\section*{Bergman--Milton lens for a two-phase film}

The effective permittivity of a two-phase film, taken along a principal axis at known volume fraction, is confined to a lens in the complex plane. The four problems below derive the lens and apply it to a model of porous silicon.

\subsection*{Premises and conventions}

Fields vary as $e^{-i\omega t}$, so absorption gives a positive imaginary part. All permittivities are relative, and $\mathbf D$ is divided by the vacuum permittivity. A star denotes the complex conjugate.

The film is modelled as a periodic composite. Phases 1 and 2 are homogeneous and isotropic, with permittivities $\varepsilon_1,\varepsilon_2$ and volume fractions $p$ and $q=1-p$, where $0<p<1$. The ratio $\varepsilon_1/\varepsilon_2$ is not real. Hence
\begin{equation}
\Delta=\varepsilon_1-\varepsilon_2\neq0,\qquad
M=\operatorname{Im}(\varepsilon_1\varepsilon_2^*)\neq0,
\end{equation}
and every complex number has a unique form $t_1\varepsilon_1+t_2\varepsilon_2$ with real $t_1,t_2$.

In the quasistatic regime $\nabla\times\mathbf E=0$ and $\nabla\cdot\mathbf D=0$. Angle brackets denote the average over a period cell. The real unit vector $\mathbf a$ is a principal axis: a mean field $\langle\mathbf E\rangle=\mathbf a$ produces $\langle\mathbf D\rangle=\varepsilon\,\mathbf a$, which defines the effective permittivity $\varepsilon$. The parallel and series averages are
\begin{equation}
\varepsilon_a=p\varepsilon_1+q\varepsilon_2,\qquad
\varepsilon_h=\left(\frac{p}{\varepsilon_1}+\frac{q}{\varepsilon_2}\right)^{-1}.
\end{equation}

\subsection*{Problem 1: What the field energy says}

Let $\mathbf E_1,\mathbf E_2$ be the averages of $\mathbf E$ within each phase. Show that $\mathbf E_i=u_i\mathbf a$. Then show that, for $g=u_1-u_2\neq0$, the number
\begin{equation}
y=-\frac{\varepsilon_1u_1-\varepsilon_2u_2}{u_1-u_2}
\label{ydef}
\end{equation}
has the form $t_1\varepsilon_1+t_2\varepsilon_2$ with $t_1,t_2\ge0$.

\textbf{Solution.} The cell averages of $\mathbf E$ and $\mathbf D$ are
\begin{equation}
p\mathbf E_1+q\mathbf E_2=\mathbf a,\qquad
p\varepsilon_1\mathbf E_1+q\varepsilon_2\mathbf E_2=\varepsilon\mathbf a .
\end{equation}
Since $\varepsilon_1\neq\varepsilon_2$, these equations can be solved for $\mathbf E_1$ and $\mathbf E_2$, and both are multiples of $\mathbf a$. Therefore
\begin{equation}
pu_1+qu_2=1,\qquad \varepsilon=p\varepsilon_1u_1+q\varepsilon_2u_2 .
\label{means}
\end{equation}

The fluctuation $\mathbf E-\mathbf a$ is $-\nabla\phi$ with periodic $\phi$, and $\mathbf D-\varepsilon\mathbf a$ is periodic and divergence-free. The average of $\nabla\phi^*\cdot(\mathbf D-\varepsilon\mathbf a)=\nabla\cdot[\phi^*(\mathbf D-\varepsilon\mathbf a)]$ vanishes by the divergence theorem. Expanding the product of the two fluctuations gives
\begin{equation}
\langle\mathbf E^*\cdot\mathbf D\rangle=\varepsilon .
\label{energy}
\end{equation}

Now split the field in phase $i$ into $u_i\mathbf a+\mathbf r$, where $\mathbf r$ has zero average in each phase. Let $A_i\ge0$ be the integral of $|\mathbf r|^2$ over phase $i$, divided by the cell volume. The cross terms average to zero, so \eqref{energy} becomes
\begin{equation}
\varepsilon=p\varepsilon_1|u_1|^2+q\varepsilon_2|u_2|^2+\varepsilon_1A_1+\varepsilon_2A_2 .
\end{equation}
Subtract this from the second equation in \eqref{means}, and use $1-u_1=-qg$ and $1-u_2=pg$:
\begin{equation}
\varepsilon_1A_1+\varepsilon_2A_2=-pq\,g^*(\varepsilon_1u_1-\varepsilon_2u_2)=pq|g|^2y .
\end{equation}
Thus $t_i=A_i/(pq|g|^2)\ge0$.

If $g=0$, then $u_1=u_2=1$ and $\varepsilon=\varepsilon_a$. This case corresponds to the limit $|y|\to\infty$ below.

\subsection*{Problem 2: From $y$ to the effective permittivity}

Express $\varepsilon$ through $y$. Find the values of $\varepsilon$ at $y=0$, $y=-\varepsilon_1$ and $y=-\varepsilon_2$, and in the limit $|y|\to\infty$.

\textbf{Solution.} Equation \eqref{ydef} says that $(\varepsilon_1+y)u_1=(\varepsilon_2+y)u_2$. Call this common value $K$. From \eqref{means},
\begin{equation}
\varepsilon+y=p(\varepsilon_1+y)u_1+q(\varepsilon_2+y)u_2=K .
\end{equation}
For $t_1,t_2\ge0$ neither $\varepsilon_1+y$ nor $\varepsilon_2+y$ vanishes, so $u_i=K/(\varepsilon_i+y)$. The condition $pu_1+qu_2=1$ then gives
\begin{equation}
\frac1{\varepsilon+y}=\frac p{\varepsilon_1+y}+\frac q{\varepsilon_2+y}.
\end{equation}
Set $w=q\varepsilon_1+p\varepsilon_2+y$. Then $\varepsilon_1+y=w+p\Delta$ and $\varepsilon_2+y=w-q\Delta$, and
\begin{equation}
\varepsilon=\frac{(w+p\Delta)(w-q\Delta)}{w}-y
=\varepsilon_a-\frac{pq\Delta^2}{w}.
\label{map}
\end{equation}

At $y=0$ the result is $\varepsilon_h$, and for $|y|\to\infty$ it tends to $\varepsilon_a$. The last expression in \eqref{map} also extends the map to negative $t_i$ wherever $w\ne0$. At $y=-\varepsilon_1$, $w=-p\Delta$ and $\varepsilon=\varepsilon_a+q\Delta=\varepsilon_1$. At $y=-\varepsilon_2$, $w=q\Delta$ and $\varepsilon=\varepsilon_a-p\Delta=\varepsilon_2$.

\subsection*{Problem 3: The lens}

Show that $t_1,t_2\ge0$ places $\varepsilon$ in the intersection of two discs with centres and radii
\begin{equation}
c_1=\varepsilon_a-\frac{iq\Delta^2\varepsilon_1^*}{2M},\qquad
R_1=\frac{q|\Delta|^2|\varepsilon_1|}{2|M|},
\label{disc1}
\end{equation}
\begin{equation}
c_2=\varepsilon_a+\frac{ip\Delta^2\varepsilon_2^*}{2M},\qquad
R_2=\frac{p|\Delta|^2|\varepsilon_2|}{2|M|}.
\label{disc2}
\end{equation}
Identify the arcs that bound the intersection.

\textbf{Solution.} For any complex $\kappa$ and $w\neq0$,
\begin{equation}
\left|\frac1w-\kappa\right|^2-|\kappa|^2=\frac{1-2\operatorname{Re}(\kappa w)}{|w|^2}.
\label{circle}
\end{equation}
Here $w=(q+t_1)\varepsilon_1+(p+t_2)\varepsilon_2$. Choose
\begin{equation}
\kappa_1=\frac{i\varepsilon_1^*}{2pM},\qquad \kappa_2=-\frac{i\varepsilon_2^*}{2qM}.
\end{equation}
The first choice removes the $\varepsilon_1$ term from the real part, and the second removes the $\varepsilon_2$ term:
\begin{equation}
2\operatorname{Re}(\kappa_1w)=1+\frac{t_2}{p},\qquad
2\operatorname{Re}(\kappa_2w)=1+\frac{t_1}{q}.
\end{equation}
By \eqref{circle}, $1/w$ lies in the disc of centre $\kappa_1$ and radius $|\kappa_1|$ when $t_2\ge0$, and in the corresponding disc of $\kappa_2$ when $t_1\ge0$. Equation \eqref{map} multiplies $1/w$ by $-pq\Delta^2$ and adds $\varepsilon_a$. This turns the two discs into \eqref{disc1} and \eqref{disc2}.

The first circle is the image of $t_2=0$, completed by $\varepsilon_a$. It passes through $\varepsilon_h$ at $t_1=0$ and through $\varepsilon_1$ at $t_1=-1$. The second circle is the image of $t_1=0$, also completed by $\varepsilon_a$. It passes through $\varepsilon_h$ at $t_2=0$ and through $\varepsilon_2$ at $t_2=-1$. The circles therefore cross at the two distinct points $\varepsilon_a$ and $\varepsilon_h$.

\textbf{Result.} The effective permittivity lies in the closed lens between two circular arcs that join $\varepsilon_a$ and $\varepsilon_h$. One arc, when extended, passes through $\varepsilon_1$, and the other passes through $\varepsilon_2$.

\subsection*{Problem 4: A porous-silicon model at 400 nm}

A model porous film has solid fraction $p=$ 0.4. Its solid, phase 1, has an assumed permittivity with real part 30 and imaginary part 4 at a vacuum wavelength of 400 nm. The pores, phase 2, are empty, so $\varepsilon_2=1$. A made-up ellipsometric reading gives $\operatorname{Re}\varepsilon=$ 6 along a principal axis.

(a) Which imaginary parts are allowed? (b) What range of absorption coefficient follows for a plane wave polarised along this axis and travelling along another principal axis? (c) Is a fitted imaginary part of 0.8 compatible with the model?

\textbf{Solution.} The corners and discs are:

\begin{center}
\begin{tabular}{lrrr}
Quantity & Real part & Imaginary part & Radius \\
\hline
$\varepsilon_a$ & 12.6 & 1.60 & \\
$\varepsilon_h$ & 1.63 & 0.00465 & \\
$c_1$, $R_1$ & 287.1000 & -1924.2500 & 1945.3145 \\
$c_2$, $R_2$ & 1.0000 & 42.8500 & 42.8500
\end{tabular}
\end{center}

(a) Write $x=\operatorname{Re}\varepsilon$. The vertical line at $x$ cuts disc $j$ between
\begin{equation}
\operatorname{Im}c_j\pm\sqrt{R_j^2-(x-\operatorname{Re}c_j)^2}.
\end{equation}
The larger of the two lower ends and the smaller of the two upper ends bound the common interval. The imaginary part must lie between 0.293 and 0.648.

(b) Take the film as nonmagnetic, with complex index $n+ik$ and $(n+ik)^2=\varepsilon$. Then $n^2-k^2=\operatorname{Re}\varepsilon$ and $n^2+k^2=|\varepsilon|$, so
\begin{equation}
k=\sqrt{\frac{|\varepsilon|-\operatorname{Re}\varepsilon}{2}},\qquad
\alpha=\frac{4\pi k}{\lambda},
\end{equation}
where $\lambda$ is the vacuum wavelength and the intensity decays as $e^{-\alpha z}$. At fixed $\operatorname{Re}\varepsilon$, $k$ grows with the positive imaginary part. The ends of the interval in (a) therefore give the bounds on $\alpha$: from 1.88 × 10⁴ cm$^{-1}$ to 4.15 × 10⁴ cm$^{-1}$.

(c) The value 0.8 exceeds the upper bound. As a second check, invert \eqref{map}:
\begin{equation}
y=\frac{pq\Delta^2}{\varepsilon_a-\varepsilon}-q\varepsilon_1-p\varepsilon_2,\qquad
t_1=\frac{\operatorname{Im}(y\varepsilon_2^*)}{M},\qquad
t_2=\frac{\operatorname{Im}(\varepsilon_1y^*)}{M}.
\end{equation}
The fitted permittivity gives $t_1=$ 0.583 and $t_2=$ −5.31. The negative $t_2$ contradicts Problem 1. The fit is therefore incompatible with the stated fraction, phase permittivities and quasistatic two-phase premises taken together.

The fitted permittivity is compared with the lens of allowed values, drawn for $p=$ 0.4, $\operatorname{Re}\varepsilon_1=$ 30, $\operatorname{Im}\varepsilon_1=$ 4 and $\varepsilon_2=$ 1. The two arcs meet at $\varepsilon_h$ and $\varepsilon_a$, and the vertical line at $\operatorname{Re}\varepsilon=$ 6 cuts them at the bounds found in (a). The fitted point lies on this line above the upper arc, outside the lens.

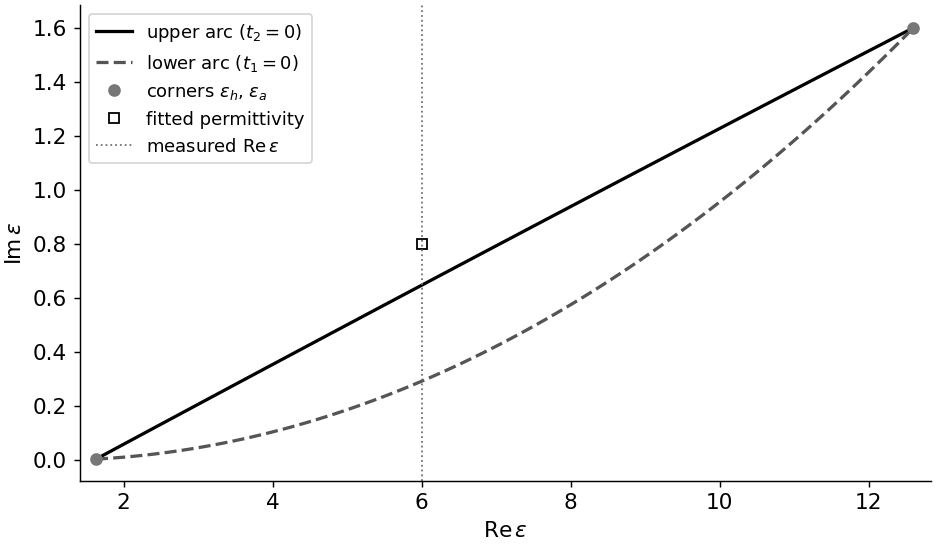

